## Leading error of the steady-state approximation: O atoms in decaying ozone

An intermediate of concentration $c$, formed at the rate $P(t)>0$ per unit volume and removed by a first-order process with a constant coefficient $q>0$, obeys

$$\frac{dc}{dt}=P(t)-qc. \tag{1}$$

Its lifetime is $\tau=1/q$. The steady-state approximation sets the left side to zero and gives $c_{\rm ss}=P/q$. We measure the error relative to this value, by $\delta=(c-c_{\rm ss})/c_{\rm ss}$. Dividing Eq. (1) by $q$ gives

$$c-c_{\rm ss}=-\tau\,\frac{dc}{dt}, \tag{2}$$

so the concentration lies below its steady-state value while it rises and above it while it falls.

### A two-step model

Consider a well-mixed parcel of gas at constant temperature $T$ and pressure $p$, with the ideal-gas number density $n=p/k_BT$. It carries a trace of ozone and a film precursor S, whose mole fraction $x_S$ is held fixed. The model consists of two irreversible steps,

$$\mathrm{O_3+M\to O+O_2+M},\qquad \mathrm{O+S\to products},$$

where M is any molecule of the gas. Their second-order rate coefficients, $k_1$ and $k_2$, are constants at the given temperature. By premise there is no other source or sink of O or O₃, in the gas or on a wall.

Both steps are then of pseudo-first order, with $k=k_1n$ for ozone and $q=k_2x_Sn$ for the atoms. Let $a$ be the ozone concentration and $c$ the O-atom concentration, with $a=a_0$ and $c=0$ at $t=0$. From $da/dt=-ka$ we obtain $a=a_0e^{-kt}$, and the source in Eq. (1) is

$$P(t)=ka_0e^{-kt}.$$

The source changes on the time scale $1/k$. The ratio of the atom lifetime to this time is

$$\varepsilon=\frac{k}{q}=\frac{k_1}{k_2x_S}, \tag{3}$$

which is independent of pressure at fixed $x_S$. The steady-state concentration is $c_{\rm ss}=\varepsilon a_0e^{-kt}$.

### Solution in closed form

Multiplying Eq. (1) by $e^{qt}$ and integrating from $0$ to $t$ gives, for $k\ne q$,

$$c(t)=\frac{ka_0}{q-k}\left(e^{-kt}-e^{-qt}\right)=c_{\rm ss}(t)\,\frac{1-e^{-(q-k)t}}{1-\varepsilon}. \tag{4}$$

For $k>q$ the ratio $c/c_{\rm ss}$ grows exponentially, and in the limit $k\to q$ it equals $qt$. In both cases the error grows without bound, so from here on we take $\varepsilon<1$. Equation (4) gives

$$\delta(t)=\frac{\varepsilon-e^{-(q-k)t}}{1-\varepsilon}. \tag{5}$$

The error rises monotonically from $-1$ at $t=0$ to the plateau

$$\delta_\infty=\frac{\varepsilon}{1-\varepsilon}=\varepsilon+\frac{\varepsilon^2}{1-\varepsilon}. \tag{6}$$

Waiting therefore removes the transient but leaves an error whose leading term is the lifetime divided by the decay time of the source. Referred to the true concentration, the same error is $(c-c_{\rm ss})/c\to\varepsilon$, with no higher terms.

The plateau can be written as a delay. At late times $c=c_{\rm ss}(t)/(1-\varepsilon)=c_{\rm ss}(t-t_d)$, where

$$t_d=-\frac{\ln(1-\varepsilon)}{k}=\tau\left(1+\frac{\varepsilon}{2}+\dots\right).$$

To leading order, the atom concentration is the steady-state value of one lifetime earlier, when there was more ozone.

### The general statement

Now let $P$ be any positive, twice continuously differentiable source. We call it slowly varying if there is a time $\theta>\tau$ such that, for all $t\ge0$,

$$|\dot P|\le\frac{P}{\theta},\qquad |\ddot P|\le\frac{P}{\theta^2}, \tag{7}$$

where dots denote time derivatives. Replacing $c$ by $c_{\rm ss}$ on the right of Eq. (2) defines a corrected concentration, $c_1=c_{\rm ss}-\tau\dot c_{\rm ss}$. Substitution in Eq. (1) shows that the residual $r=c-c_1$ obeys $\dot r+qr=\tau\ddot c_{\rm ss}$. Integrating this equation gives

$$c=\frac{P}{q}-\frac1q\frac{d}{dt}\!\left(\frac{P}{q}\right)+r(0)\,e^{-qt}+R(t), \tag{8}$$

$$R(t)=\tau\int_0^t e^{-q(t-u)}\,\ddot c_{\rm ss}(u)\,du .$$

The first condition in Eq. (7) limits the logarithmic slope of $P$, so that $c_{\rm ss}(u)\le c_{\rm ss}(t)\,e^{(t-u)/\theta}$ for $u\le t$. The second gives $|\ddot c_{\rm ss}|\le c_{\rm ss}/\theta^2$. Together they bound the remainder:

$$\frac{|R(t)|}{c_{\rm ss}(t)}\le\frac{\tau}{\theta^2}\int_0^t e^{-(q-1/\theta)(t-u)}\,du\le\frac{(\tau/\theta)^2}{1-\tau/\theta}. \tag{9}$$

The same slope limit, taken at $u=0$, shows that the transient term of Eq. (8), divided by $c_{\rm ss}(t)$, is at most $[\,|r(0)|/c_{\rm ss}(0)]\,e^{-(q-1/\theta)t}$ in magnitude. Once this has fallen to order $(\tau/\theta)^2$,

$$\delta=-\tau\,\frac{d\ln P}{dt}+O\!\left(\frac{\tau^2}{\theta^2}\right). \tag{10}$$

For constant $q$ and a source that satisfies Eq. (7), $\delta$ thus differs from $-\tau\dot P/P$ by at most the sum of the bounds on the remainder and on the transient. Where $\tau|\dot P|/P$ is large compared with this sum, the leading relative error is the lifetime divided by the local time scale $P/|\dot P|$, positive for a falling source and negative for a rising one.

### The model compared with the general statement

The ozone source satisfies both conditions of Eq. (7) as equalities with $\theta=1/k$, so $\tau/\theta=\varepsilon$. The parts of Eq. (8) become

$$c_1=(1+\varepsilon)\,c_{\rm ss},\qquad r(0)\,e^{-qt}=-(1+\varepsilon)\,c_{\rm ss}\,e^{-(q-k)t},$$

$$R=\frac{\varepsilon^2}{1-\varepsilon}\,c_{\rm ss}\left(1-e^{-(q-k)t}\right).$$

Because $1+\varepsilon+\varepsilon^2/(1-\varepsilon)=1/(1-\varepsilon)$, their sum is Eq. (4). The leading term of Eq. (10) is $\varepsilon$, the first term of Eq. (6). The second term of Eq. (6) is the late-time limit of $R/c_{\rm ss}$ and equals the bound in Eq. (9). That bound therefore cannot be lowered under the premises of Eq. (7).

The model also fixes the duration of the transient. By Eq. (5), $\delta$ passes through zero at

$$t_m=\frac{\ln(1/\varepsilon)}{q-k}.$$

By Eq. (2) this is the time of the maximum of $c$, whose height is $c_{\max}=a_0\,\varepsilon^{1/(1-\varepsilon)}$. At $t=2t_m$ the exponential in Eq. (5) equals $\varepsilon^2$ and $\delta=\varepsilon$. Since $\delta$ is increasing,

$$\varepsilon\le\delta(t)<\frac{\varepsilon}{1-\varepsilon}\qquad\text{for }t\ge2t_m. \tag{11}$$

The error thus reaches its leading-order value after $2\ln(1/\varepsilon)/(1-\varepsilon)$ lifetimes. This number grows logarithmically as $\varepsilon\to0$, because the transient has to decay below a smaller error.

### Numbers at 600 K

Take $T$ = 600 K, $p$ = 10 kPa, an initial ozone mole fraction of 10⁻⁵ and $x_S$ = 0.001. We assume the rate coefficients $k_1$ = 5 × 10⁻¹⁸ cm³ s⁻¹ and $k_2$ = 10⁻¹³ cm³ s⁻¹. They are parameters of the model, and the results below are the model's.

The densities are $n$ = 1.21 × 10¹⁸ cm⁻³ and $a_0$ = 1.21 × 10¹³ cm⁻³. The ozone decays with $k$ = 6.04 s⁻¹, so $\theta$ = 166 ms. The atoms are removed with $q$ = 121 s⁻¹, so $\tau$ = 8.28 ms and $\varepsilon$ = 0.0500. Their concentration peaks at 5.16 × 10¹¹ cm⁻³ at $t_m$ = 26.1 ms. The table follows from Eqs. (4) and (5); its last column is the error left after the first correction, $(c-c_1)/c_{\rm ss}=\delta-\varepsilon$.

| $t/\tau$ | $c$ (cm⁻³) | $c_{\rm ss}$ (cm⁻³) | $\delta$ (%) | $\delta-\varepsilon$ (%) |
|---|---|---|---|---|
| 1 | 3.71 × 10¹¹ | 5.74 × 10¹¹ | -35.45 | -40.45 |
| 2 | 4.89 × 10¹¹ | 5.46 × 10¹¹ | -10.48 | -15.48 |
| 4 | 5.09 × 10¹¹ | 4.94 × 10¹¹ | 2.91 | -2.09 |
| 8 | 4.26 × 10¹¹ | 4.05 × 10¹¹ | 5.21 | 0.21 |
| 20 | 2.34 × 10¹¹ | 2.22 × 10¹¹ | 5.26 | 0.26 |

The first two rows lie before $t_m$. There $\delta$ is negative, and the correction increases the magnitude of the error. The last two rows lie in the range of Eq. (11), which begins at $2t_m$ = 52.2 ms, or 6.31 lifetimes, when 73.0 % of the ozone remains.

On the plateau the atoms trail the steady-state curve by $t_d$ = 8.50 ms, and the error is 5.26 %, against 5 % from Eq. (10). The difference, 0.263 %, is the bound of Eq. (9).

The time $t/\tau$ runs from two lifetimes onward in the figure, which shows the steady-state error $\delta$ and the error $\delta-\varepsilon$ left after the first correction, both at fixed $\varepsilon$ = 0.0500. The error $\delta$ passes through zero at $t_m$, reaches its leading-order value $\varepsilon$ at $2t_m$ and levels off just above it, at 5.26 %. The corrected error vanishes at $2t_m$ and then approaches the bound of Eq. (9), 0.263 %, from below.

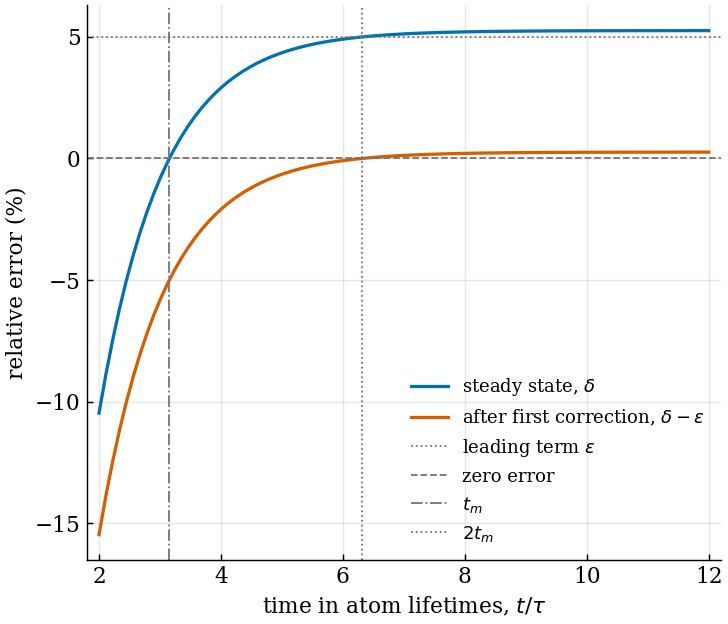

By Eqs. (3) and (6), a plateau error no larger than a tolerance $\eta$ requires

$$x_S\ge\frac{k_1}{k_2}\,\frac{1+\eta}{\eta}.$$

For $\eta$ = 0.01, the model needs a precursor mole fraction of at least 0.00505.